# Static exchange kernel of the optimised effective potential

## Conventions

We use Hartree atomic units and real, doubly occupied orbitals of $h_s=-\tfrac12\nabla^2+v$, where the Kohn–Sham (KS) potential $v$ is local. Indices $i,j$ are occupied and $a,b$ virtual. Every gap $D_{ai}=\varepsilon_a-\varepsilon_i$ is taken to be positive. The density matrix per spin is $\gamma(\mathbf r,\mathbf r')=\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r')$, and $\rho(\mathbf r)=2\gamma(\mathbf r,\mathbf r)$.

Adjacent kernels and functions are integrated over their shared coordinates, as in $\rho f\rho=\iint\rho(\mathbf r)f(\mathbf r,\mathbf r')\rho(\mathbf r')$. The symbol $(pq|f|st)$ is this integral between the products $\phi_p\phi_q$ and $\phi_s\phi_t$. We omit $f$ when it is the Coulomb kernel $f_H=1/|\mathbf r-\mathbf r'|$.

The energy of the determinant, with kinetic energy $T_s$, is

$$E=T_s+\int v_{\rm ext}\rho+E_H+E_x,\qquad E_H=\tfrac12\rho f_H\rho,\qquad E_x=-\iint\frac{\gamma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}.$$

Hartree–Fock (HF) theory makes $E$ stationary under all orbital rotations. The optimised effective potential (OEP) makes it stationary under changes of $v$. With $v_H=f_H\rho$ and the exchange operator $K$, whose kernel is $\gamma/|\mathbf r-\mathbf r'|$, define

$$F=-\tfrac12\nabla^2+v_{\rm ext}+v_H-K,\qquad v_x=v-v_{\rm ext}-v_H,\qquad \Delta=F-h_s=-K-v_x .$$

## Problem 1. Response of the density matrix

*For $v\to v+\lambda w$, find $\gamma+\lambda\gamma_1+\lambda^2\gamma_2$ and the response function $\chi_s=\delta\rho/\delta v$.*

**Solution.** Write $\kappa_{ai}=(\gamma_1)_{ai}$ and $\tau_{ai}=(\gamma_2)_{ai}$. Idempotency of $\gamma$ makes the occupied–occupied and virtual–virtual blocks of $\gamma_1$ vanish, and gives

$$(\gamma_2)_{ab}=\sum_i\kappa_{ai}\kappa_{bi},\qquad(\gamma_2)_{ij}=-\sum_a\kappa_{ai}\kappa_{aj}.\tag{1}$$

The perturbed density matrix commutes with $h_s+\lambda w$. The $ai$ element of the commutator gives, at first and second order,

$$\kappa_{ai}=-\frac{w_{ai}}{D_{ai}},\qquad \tau_{ai}=-\frac{1}{D_{ai}}\Big(\sum_bw_{ab}\kappa_{bi}-\sum_j\kappa_{aj}w_{ji}\Big).\tag{2}$$

The first-order density is $\rho_1=4\sum_{ai}\kappa_{ai}\phi_a\phi_i=\chi_sw$, so

$$\chi_s(\mathbf r,\mathbf r')=-4\sum_{ai}\frac{\phi_a(\mathbf r)\phi_i(\mathbf r)\,\phi_a(\mathbf r')\phi_i(\mathbf r')}{D_{ai}} .$$

By orthogonality, $\chi_s$ annihilates constants and $\int\rho_1=0$. We take as premises that $\chi_s$ is invertible between potentials modulo constants and density changes of zero integral, and that $E_x$ is twice differentiable as a functional of $\rho$.

## Problem 2. The OEP condition

*Show that stationarity of $E$ identifies $v_x$ with $\delta E_x/\delta\rho$.*

**Solution.** Since $h_s$ is diagonal, $F_{ai}=\Delta_{ai}$. Stationarity therefore requires

$$\frac{dE}{d\lambda}=2\,{\rm tr}(F\gamma_1)=4\sum_{ai}\Delta_{ai}\kappa_{ai}=0\tag{3}$$

for every $w$. The part $-K$ of $\Delta$ contributes $dE_x/d\lambda$, and the part $-v_x$ contributes $-\int v_x\rho_1$. Hence

$$\frac{\delta E_x}{\delta v(\mathbf r)}=\int v_x(\mathbf r'')\frac{\delta\rho(\mathbf r'')}{\delta v(\mathbf r)}\,d\mathbf r''.\tag{4}$$

By the chain rule $\delta E_x/\delta\rho$ obeys the same equation, so it equals $v_x$ up to a constant.

## Problem 3. The kernel

*Express $f_x=\delta^2E_x/\delta\rho\,\delta\rho$ through derivatives with respect to $v$, and find how far it is determined.*

**Solution.** Differentiate (4) again, with $v_x=\delta E_x/\delta\rho$. The derivative of $v_x$ is $f_x\chi_s$, and that of the other factor is the second-order density response. Thus $\chi_sf_x\chi_s=X$, where

$$X(\mathbf r,\mathbf r')=\frac{\delta^2E_x}{\delta v(\mathbf r)\,\delta v(\mathbf r')}-\int v_x(\mathbf r'')\frac{\delta^2\rho(\mathbf r'')}{\delta v(\mathbf r)\,\delta v(\mathbf r')}\,d\mathbf r''.$$

A constant shift of $v$ changes neither $E_x$ nor $\rho$. So $X$ has zero integral in each argument, and the inverses can be applied:

$$\boxed{f_x=\chi_s^{-1}X\chi_s^{-1}}\tag{5}$$

A constant in $v_x$ drops out of $X$ because the electron number is fixed.

The difference $k$ of two symmetric solutions vanishes between any two functions of zero integral. Choose these as $\delta(\cdot-\mathbf r)-\sigma$ and $\delta(\cdot-\mathbf r')-\sigma$, with a fixed $\sigma$ of unit integral. Then

$$k(\mathbf r,\mathbf r')=g(\mathbf r)+g(\mathbf r'),\qquad g=k\sigma-\tfrac12\sigma k\sigma .$$

Conversely, any term of this form vanishes between two factors $\chi_s$. The kernel is therefore fixed up to $g(\mathbf r)+g(\mathbf r')$. This freedom leaves $(ai|f_x|bj)$ unchanged, since $\int\phi_a\phi_i=0$.

## Problem 4. The bracket in orbitals

*Evaluate $wXw$.*

**Solution.** It is the second $\lambda$ derivative of $E_x-\int v_x\rho$ with $v_x$ frozen. A change $\delta\gamma$ alters this quantity by

$$2\,{\rm tr}(\Delta\,\delta\gamma)-\iint\frac{\delta\gamma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}.$$

At order $\lambda^2$ the trace contains $\gamma_2$, given by (1) and (2). The double integral contains $\gamma_1$ and equals $2\sum\kappa_{ai}\kappa_{bj}[(ab|ij)+(aj|bi)]$. The second derivative is twice the coefficient of $\lambda^2$:

$$wXw=4\kappa^TM^x\kappa+8\sum_{ai}\Delta_{ai}\tau_{ai},\tag{6}$$

$$M^x_{ai,bj}=\Delta_{ab}\delta_{ij}-\Delta_{ij}\delta_{ab}-(ab|ij)-(aj|bi).$$

Condition (3) makes $\Delta_{ai}$ orthogonal to the first-order rotations generated by local potentials. It does not require $\Delta_{ai}=0$, so the $\tau$ term has to be kept.

## Problem 5. Two polarizabilities

*A static field $\mathcal E$ adds $\mathcal E\int z\rho$ to $E$. Find $\alpha=-d^2E/d\mathcal E^2$ for the OEP and for coupled-perturbed HF (CPHF), taking the Hessians to be invertible.*

**Solution.** With $v$, $v_H$ and $v_x$ frozen at their zero-field values, split the energy as

$$E=\Big[T_s+\int v\rho\Big]+\Big[E_H-\int v_H\rho\Big]+\Big[E_x-\int v_x\rho\Big].$$

Along $w$ the three second derivatives are $4\sum D_{ai}\kappa_{ai}^2=-w\chi_sw$, then $\rho_1f_H\rho_1$, and $wXw$. The Hessian is thus $\mathcal H=-\chi_s+\chi_sf_H\chi_s+X$. By (6),

$$w\mathcal Hw=4\kappa^TM\kappa+8\sum_{ai}\Delta_{ai}\tau_{ai},\tag{7}$$

$$M_{ai,bj}=F_{ab}\delta_{ij}-F_{ij}\delta_{ab}+4(ai|bj)-(ab|ij)-(aj|bi).$$

Let the field change $v$ by $\mathcal Ew$ at first order. The second-order change of $v$ drops out of the $\mathcal E^2$ term of the energy by (3), so $-\alpha/2$ is the stationary value of

$$\tfrac12w\mathcal Hw+z\chi_sw.\tag{8}$$

With (5), stationarity gives $w=z+(f_H+f_x)\rho_1$ up to a constant. Its $ai$ element is $(A+B)\kappa=-z$, where $z$ is the vector of the $z_{ai}$ and

$$(A+B)_{ai,bj}=D_{ai}\delta_{ab}\delta_{ij}+4(ai|bj)+4(ai|f_x|bj).$$

Therefore $\alpha_{\rm OEP}=-\int z\rho_1=4z^T(A+B)^{-1}z$.

In HF theory $\kappa$ is free and $F_{ai}=0$, which removes the $\tau$ term. Expression (8) becomes $2\kappa^TM\kappa+4z^T\kappa$, and

$$\alpha_{\rm CPHF}=4z^TM^{-1}z,\tag{9}$$

with $M$ and $z$ built from HF orbitals. The two polarizabilities can thus differ through the $\tau$ term, the set of allowed rotations and the reference orbitals.

## Problem 6. The two-electron singlet

*Find $f_x$ for one occupied orbital $\phi_i$ and compare the polarizabilities.*

**Solution.** Here $E_H=2(ii|ii)$ and $E_x=-(ii|ii)=-E_H/2$, so we may take $v_x=-v_H/2$. Since $K\phi_i=\tfrac12v_H\phi_i$, we have $\Delta\phi_i=0$. The KS orbital then solves the HF equation, and we use it as the HF reference. The elements of $\Delta$ are

$$\Delta_{ai}=\Delta_{ii}=0,\qquad\Delta_{ab}=(ab|ii)-(ai|bi).$$

Hence $M^x_{ai,bi}=-2(ai|bi)$, and (6) gives $wXw=-8\sum\kappa_{ai}\kappa_{bi}(ai|bi)=-\tfrac12\rho_1f_H\rho_1$. Up to $g(\mathbf r)+g(\mathbf r')$,

$$f_x=-\frac{1}{2|\mathbf r-\mathbf r'|},\qquad (A+B)_{ai,bi}=D_{ai}\delta_{ab}+2(ai|bi).$$

In the same KS virtual orbitals, $F_{ab}-F_{ii}\delta_{ab}=D_{ai}\delta_{ab}+\Delta_{ab}$, so

$$M_{ai,bi}=D_{ai}\delta_{ab}+\Delta_{ab}+3(ai|bi)-(ab|ii)=D_{ai}\delta_{ab}+2(ai|bi).$$

The two matrices coincide. As (9) is invariant under rotations among the virtual orbitals, $\alpha_{\rm OEP}=\alpha_{\rm CPHF}$.

## Problem 7. Beryllium

*Compare the OEP and CPHF polarizabilities of Be, $1s^22s^2$, in the following model. All exponents are assumed parameters.*

- *The orbitals are expanded in four s functions $e^{-\zeta_kr}$ and four p functions $z\,e^{-\xi_kr}$, with $k=0,\dots,3$. The exponents form geometric series: $\zeta_0$ = 0.75 with ratio 2.2, and $\xi_0$ = 0.6 with ratio 2.*
- *The zero-field potential is $v=-4/r+\sum_{n=1}^2c_n(1-e^{-\beta_nr})/r$, with $\beta_1$ = 3 and $\beta_2$ = 1.*
- *The response potential is a combination of $w^{(n)}=z\,e^{-n\mu r}$, with $n=0,1,2$ and $\mu$ = 0.5.*

**Solution.** Equations (6) to (9) hold in these finite spaces, because they rest on the definition of $v_x$ and on stationarity within the allowed variations. The integrals $(ss|ss)$ and $(pp|ss)$ take the monopole term of $f_H$. The integrals $(ps|ps)$ take the dipole term, with angular factor $1/3$.

*Ground state.* Parity satisfies (3) for the $w^{(n)}$. Solving (3) for the two spherical variations, by iteration from the assumed starting values $c_1$ = 1.2 and $c_2$ = 1.8, gives $c_1$ = 1.039 and $c_2$ = 2.543, with a 2s–2p gap of 0.100 hartree. The energy is -14.57237 hartree, against -14.57273 hartree for HF in the same basis.

Two coefficients serve four rotations here, from two occupied into two virtual s orbitals. They leave $(\sum_{ai}\Delta_{ai}^2)^{1/2}$ = 0.0720 hartree. Unlike the singlet orbital, the OEP orbitals of this model do not solve the HF equations.

*Response.* Each $w^{(n)}$ generates, through (2), a vector $\kappa^{(n)}$ of eight s→p rotations. Parity makes $w_{ji}=0$ and decouples the spherical variations. Since $\Delta$ is spherical, the $\tau$ term runs over virtual s orbitals $a$, reached through p orbitals $b$. The symmetric bilinear form of (7) is

$$\mathcal H_{mn}=4\kappa^{(m)T}M\kappa^{(n)}-4\sum_{abi}\frac{\Delta_{ai}}{D_{ai}}\Big(w^{(m)}_{ab}\kappa^{(n)}_{bi}+w^{(n)}_{ab}\kappa^{(m)}_{bi}\Big).$$

The stationary value of (8) then gives

$$\alpha_{\rm OEP}=d^T\mathcal H^{-1}d,\qquad d_n=4z^T\kappa^{(n)}.$$

The kernel enters through $X$, so $\chi_s$ need not be inverted. Rows 1 to 4 of the table change the kernel in $\mathcal H$. Rows 5 to 7 remove, one after another, the three differences found in Problem 5.

| Row | Treatment | $\alpha$ (atomic units) |
|---|---|---|
| 1 | No kernel, $\mathcal H=-\chi_s$ | 104.983 |
| 2 | $f_H$ alone | 40.134 |
| 3 | $f_H$ and the singlet kernel $-f_H/2$ | 55.741 |
| 4 | $f_H$ and the full $f_x$: **OEP** | 44.818 |
| 5 | Row 4 without the $\tau$ term | 44.810 |
| 6 | Row 5 with all eight rotations free | 44.846 |
| 7 | Row 6 with HF orbitals: **CPHF** | 44.818 |

The Hartree kernel lowers the uncoupled polarizability, and the exchange kernel restores part of the loss. Rows 3 and 4 differ, so with two occupied shells $f_x$ is no longer $-f_H/2$.

Changing the kernel in $\mathcal H$ can be done continuously: the figure shows $\alpha$ with $f_H+f_x$ replaced by $\eta f_H$, for the same KS orbitals and response functions $w^{(n)}$. The curve falls from 104.983 atomic units at $\eta=0$ (row 1), through the singlet kernel at $\eta=1/2$ (row 3), to 40.134 at $\eta=1$ (row 2). It meets the OEP value of 44.818 between $\eta=1/2$ and $\eta=1$, so in its effect on $\alpha$ the full $f_x$ cancels less than half of the Hartree kernel.

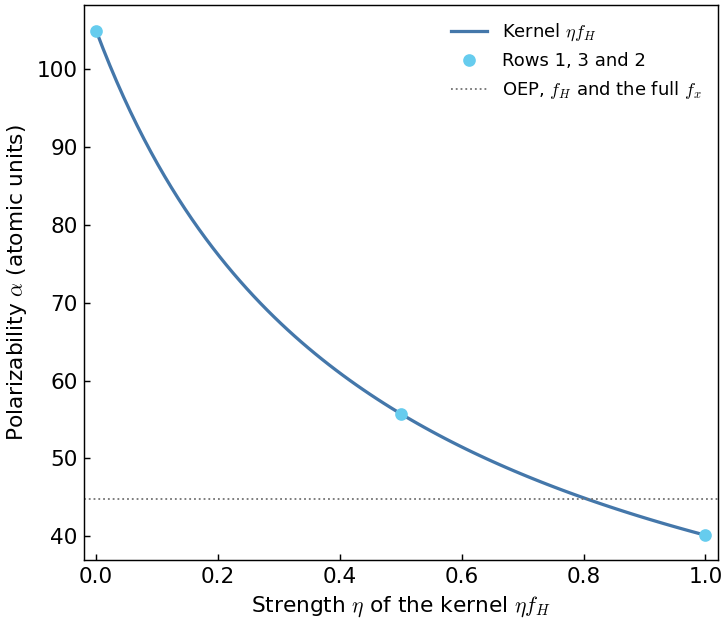

On the way from OEP to CPHF, dropping the $\tau$ term changes $\alpha$ by −0.0080. Freeing the rotations adds 0.037; this step cannot be negative, because $M$ is positive definite here and (8) is minimised over a larger space. Changing to HF orbitals contributes −0.028. For this model of Be the equality of Problem 6 is therefore lost, and $(\alpha_{\rm OEP}-\alpha_{\rm CPHF})/\alpha_{\rm CPHF}$ = −0.0018 %.